## Response of the tetragonal distortion of a coherent (001) layer

### The result and its premises

A cubic film with relaxed lattice constant $a_f$ lies on a thick (001) substrate with lattice constant $a_s$. The axes $x$, $y$, $z$ follow the cube edges, and $z$ is the film normal. Strains are measured from the relaxed film and are positive for extension; stresses are positive for tension. Five premises are used:

1. The film is coherent, so its in-plane lattice constant equals $a_s$.
2. The substrate is thick enough to be treated as unstrained and flat.
3. The film is laterally extended and uniformly strained.
4. Its top surface carries no force.
5. Linear elasticity holds.

Coherence fixes the in-plane strain:

$$e_\parallel = e_{xx}=e_{yy}=\frac{a_s-a_f}{a_f},\qquad e_{xy}=0 .$$

In a laterally uniform film, force balance makes $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ independent of $z$. They vanish at the top surface, hence throughout the film. Since $\sigma_{xz}=2C_{44}e_{xz}$ and $\sigma_{yz}=2C_{44}e_{yz}$ with $C_{44}>0$, both shear strains are zero. The remaining condition is

$$\sigma_{zz}=C_{11}e_\perp+2C_{12}e_\parallel=0
\quad\Longrightarrow\quad
e_\perp=-2r\,e_\parallel,\qquad r=\frac{C_{12}}{C_{11}} .$$

The normal lattice constant $a_\perp=a_f(1+e_\perp)$ is therefore

$$a_\perp=a_f+2r\,(a_f-a_s). \tag{1}$$

Subtracting $a_s$ gives a second form:

$$a_\perp-a_s=(1+2r)(a_f-a_s). \tag{2}$$

Mechanical stability of a cubic crystal requires $C_{11}>0$ and $C_{11}+2C_{12}>0$, so $1+2r>0$. The normal spacing thus differs from that of the substrate in the same direction as the relaxed film does.

The energy per relaxed volume leads to the same strain. For the strains above it is

$$u=(C_{11}+C_{12})e_\parallel^2+2C_{12}e_\parallel e_\perp+\tfrac12C_{11}e_\perp^2 .$$

At fixed $e_\parallel$ its minimum lies at $e_\perp=-2r e_\parallel$, and there

$$u=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e_\parallel^2. \tag{3}$$

### The reference state

The model is a zinc-blende alloy A$_x$B$_{1-x}$C on BC(001), of the same kind as In$_x$Ga$_{1-x}$As on GaAs(001). Its composition is $x=$ 0.15. The assumed lattice constants are 5.65 Å for BC and 6.05 Å for AC, and the alloy is assumed to interpolate linearly between them. The assumed film constants are $C_{11}=$ 120 GPa and $C_{12}=$ 54 GPa, independent of composition and temperature. All numerical results below belong to this model.

The relaxed alloy has $a_f=$ 5.7100 Å, and the elastic ratio is $r=$ 0.450. Coherence imposes $e_\parallel=$ −1.05 percent, a compression. The normal strain is $e_\perp=$ 0.946 percent, an extension, and (1) gives $a_\perp=$ 5.7640 Å.

**Question.** One condition of this reference state is changed at a time. In which direction does $a_\perp$ move, and by how much?

For changes of the lattice constants at fixed $r$, equation (1) gives

$$\delta a_\perp=(1+2r)\,\delta a_f-2r\,\delta a_s. \tag{4}$$

Because (1) is linear in $a_f$ and $a_s$, equation (4) holds for finite changes within the model. The two coefficients have opposite signs when $r>0$, and their sum is 1: if both lattice constants grow by the same length, so does $a_\perp$.

### Change 1: more A in the film

The composition rises from 0.15 to 0.20, while the substrate stays the same.

**Reasoning.** The relaxed cell grows, which by itself raises $a_\perp$. The in-plane cell edge cannot follow, because the substrate holds it. The compression therefore becomes stronger and pushes the cell further along the normal. Both contributions are positive, so $a_\perp$ must rise by more than $a_f$ does.

**Calculation.** The relaxed lattice constant increases by 0.0200 Å. Equation (4) multiplies this by $1+2r=$ 1.90:

$$\delta a_\perp=(1+2r)\,\delta a_f .$$

The change is 0.0380 Å. Since $a_f-a_s$ is proportional to $x$, equation (2) also shows that the difference $a_\perp-a_s$ grows in proportion to $x$, here by a factor of 1.33.

### Change 2: a larger substrate lattice constant

The BC substrate is replaced by a thick, fully relaxed A$_y$B$_{1-y}$C buffer with $y=$ 0.05. The buffer follows the same linear interpolation and takes the role of the substrate. The film keeps $x=$ 0.15.

**Reasoning.** The relaxed film is unchanged, but its in-plane compression is weaker. Less compression means less extension along the normal. A larger substrate cell therefore makes the normal film spacing smaller.

**Calculation.** The substrate lattice constant rises by 0.0200 Å, the same amount by which $a_f$ rose in Change 1. Now the coefficient is $-2r$:

$$\delta a_\perp=-2r\,\delta a_s .$$

The change is −0.0180 Å. Its magnitude is smaller than that of Change 1 by the factor $2r/(1+2r)=$ 0.474.

A larger step can reverse the distortion. At $y=x$ the film is unstrained and cubic. At $y=$ 0.30 the buffer is larger than the relaxed film, the in-plane strain is tensile, and $a_\perp=$ 5.6560 Å lies below $a_f$. This value and the reference value lie at equal distances on opposite sides of $a_f$, because the two mismatches $a_f-a_s$ are equal and opposite.

The normal lattice constant $a_\perp$ of the coherent film is compared with its in-plane lattice constant $a_s$ in the figure, as the buffer composition $y$ varies at fixed $x=$ 0.15 and $r=$ 0.450. The normal one falls while the in-plane one rises, and they cross at $y=x$, where both equal $a_f$. Below this composition the cell is elongated along the normal; above it, the cell is flattened.

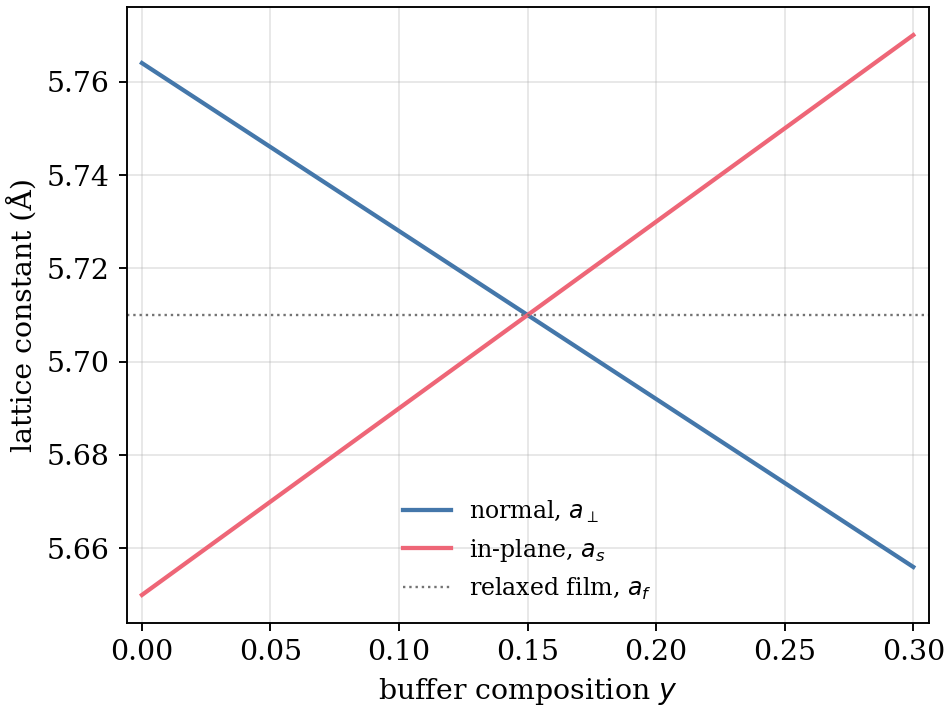

### Change 3: different elastic constants

First $C_{12}$ alone is raised by 10 percent, then $C_{11}$ alone, then both together. The lattice constants are fixed.

**Reasoning.** The constant $C_{12}$ transmits the in-plane compression into a push along the normal. Raising it increases $a_\perp$. The constant $C_{11}$ resists the normal extension, so raising it decreases $a_\perp$. If both rise by the same factor, push and resistance remain in the same ratio and the strain does not change.

**Calculation.** Equation (1) gives

$$\delta a_\perp=2\,\delta r\,(a_f-a_s).$$

Let $q$ be the fractional increase. For $C_{12}$, $\delta r=qr$, and the change is 0.00540 Å. For $C_{11}$, $\delta r=-qr/(1+q)$, and the change is −0.00491 Å. The second magnitude is smaller because $C_{11}$ stands in the denominator. For the joint increase, $\delta r=0$ and $\delta a_\perp=0$. The energy density (3) nevertheless rises by the factor $1+q$, since every term in its bracket does.

The sign of these responses depends on the mismatch. Under tensile in-plane strain, $a_f-a_s<0$, and a larger $C_{12}$ lowers $a_\perp$.

### Change 4: partial loss of coherence

The in-plane lattice constant moves a fraction $\rho=$ 40 percent of the way from $a_s$ to $a_f$. The relaxed part of the film is assumed to have equal and uniform in-plane strains along $x$ and $y$, and its top surface remains free.

**Reasoning.** Relaxation widens the in-plane cell and removes part of the compression. The normal extension must shrink with it. The in-plane and normal lattice constants approach $a_f$ from opposite sides.

**Calculation.** The in-plane lattice constant becomes

$$a_\parallel=a_s+\rho(a_f-a_s),$$

and $a_\parallel$ replaces $a_s$ in (1). Hence

$$\delta a_\perp=-2r\rho\,(a_f-a_s).$$

The change is −0.0216 Å. At $\rho=1$ the whole tetragonal distortion is gone and $a_\perp=a_f$.

This change can imitate another one. A reduced $a_\perp$ also follows from a smaller $x$ in a coherent film. The in-plane lattice constant separates the two cases: it stays at $a_s$ when the composition falls and moves towards $a_f$ when the film relaxes.

### Change 5: twice the thickness

The film grows from 40 to 80 monolayers and remains coherent. One monolayer is one A/B plane with one C plane and has the height $a_\perp/2$.

**Reasoning.** Each layer is held to the same in-plane lattice constant and has the same zero normal stress. No layer has a reason to change its spacing. Quantities summed over the layers, however, must double.

**Calculation.** Thickness does not occur in (1), so $\delta a_\perp=0$. The extra height of $n$ monolayers compared with the same number of relaxed monolayers is

$$\Delta H=\frac n2\,(a_\perp-a_f)=nr(a_f-a_s).$$

It rises from 1.08 Å to 2.16 Å.

The elastic energy doubles as well. Over one conventional surface square of side $a_s$, the film contains $n/2$ cubic cells, each with relaxed volume $a_f^3$. With $u$ from (3), their energy is

$$E=\frac n2\,a_f^3u .$$

It rises from 0.322 eV to 0.644 eV. Thickness thus changes the energy stored by coherence, while the distortion of each cell remains the same.

### Change 6: a normal load on the top surface

A uniform pressure $P=$ 1 GPa presses on the film. The in-plane lattice constant is held at $a_s$ during loading.

**Reasoning.** The load pushes against the normal extension, so $a_\perp$ decreases. The film cannot yield sideways, and the relevant stiffness is therefore $C_{11}$.

**Calculation.** The boundary condition is now $\sigma_{zz}=-P$. It gives

$$e_\perp=-2r e_\parallel-\frac{P}{C_{11}},\qquad
\delta a_\perp=-\frac{a_fP}{C_{11}} .$$

The change is −0.0476 Å.

Two special pressures follow. The normal strain vanishes at

$$P_1=-2C_{12}e_\parallel,$$

which is 1.13 GPa. At this pressure $a_\perp=a_f$, but the cell is still tetragonal because its in-plane edge is $a_s$. A cubic cell requires $e_\perp=e_\parallel$ and hence

$$P_2=-(C_{11}+2C_{12})e_\parallel,$$

which is 2.40 GPa. All three normal stresses in the film then equal $-P_2$: the film is under hydrostatic pressure and has the lattice constant of the substrate.

### Change 7: a higher temperature

The temperature rises by $\delta T=$ 500 K. The assumed mean linear expansion coefficients are $\alpha_f=$ 5 × 10⁻⁶ K$^{-1}$ for the relaxed film and $\alpha_s=$ 6 × 10⁻⁶ K$^{-1}$ for the substrate. The film remains coherent.

**Reasoning.** Expansion of the film raises $a_\perp$; expansion of the substrate lowers it by reducing the compression. The sign of the total needs a calculation. A comparison with the free film is possible beforehand: the substrate has the larger coefficient, so heating stretches the film in the plane relative to its own free expansion. The normal spacing must therefore expand by a smaller fraction than the free film does.

**Calculation.** Put $\delta a_f=\alpha_fa_f\delta T$ and $\delta a_s=\alpha_sa_s\delta T$ into (4):

$$\delta a_\perp=\left[(1+2r)a_f\alpha_f-2r a_s\alpha_s\right]\delta T .$$

The change is 0.0119 Å. Division by $a_\perp\delta T$ and use of (1) give the normal expansion coefficient

$$\alpha_\perp=\alpha_f-2r\,\frac{a_s}{a_\perp}\,(\alpha_s-\alpha_f).$$

Its value is 4.12 × 10⁻⁶ K$^{-1}$, which is below $\alpha_f$ as predicted. If the two coefficients were equal, $\alpha_\perp$ would equal both.

### Comparison

| Single change from the reference state | Change of $a_\perp$ (Å) |
|---|---:|
| Film composition from 0.15 to 0.20 | 0.0380 |
| Buffer composition from 0 to 0.05 | −0.0180 |
| $C_{12}$ raised by 10 percent | 0.00540 |
| $C_{11}$ raised by 10 percent | −0.00491 |
| Relaxation by 40 percent | −0.0216 |
| Thickness doubled, film coherent | 0 |
| Normal pressure of 1 GPa | −0.0476 |
| Temperature raised by 500 K | 0.0119 |

### A compensated change

**Question.** The film is grown on the buffer of Change 2. How must its composition change if $a_\perp$ is to keep its reference value?

**Reasoning.** The buffer lowers $a_\perp$, so the film needs more A. Equation (4) gives the film lattice constant the larger coefficient. The necessary increase in $x$ is therefore smaller than the increase in $y$.

**Calculation.** Film and buffer use the same linear interpolation, so $\delta a_f/\delta a_s=\delta x/\delta y$. Setting $\delta a_\perp=0$ in (4) yields

$$\delta x=\frac{2r}{1+2r}\,\delta y .$$

For $\delta y=$ 0.05, the composition must rise by 0.0237 to $x=$ 0.174. The normal lattice constant then has its old value, while the in-plane lattice constant has grown with the buffer. The cell is less tetragonal, although its normal edge is unchanged.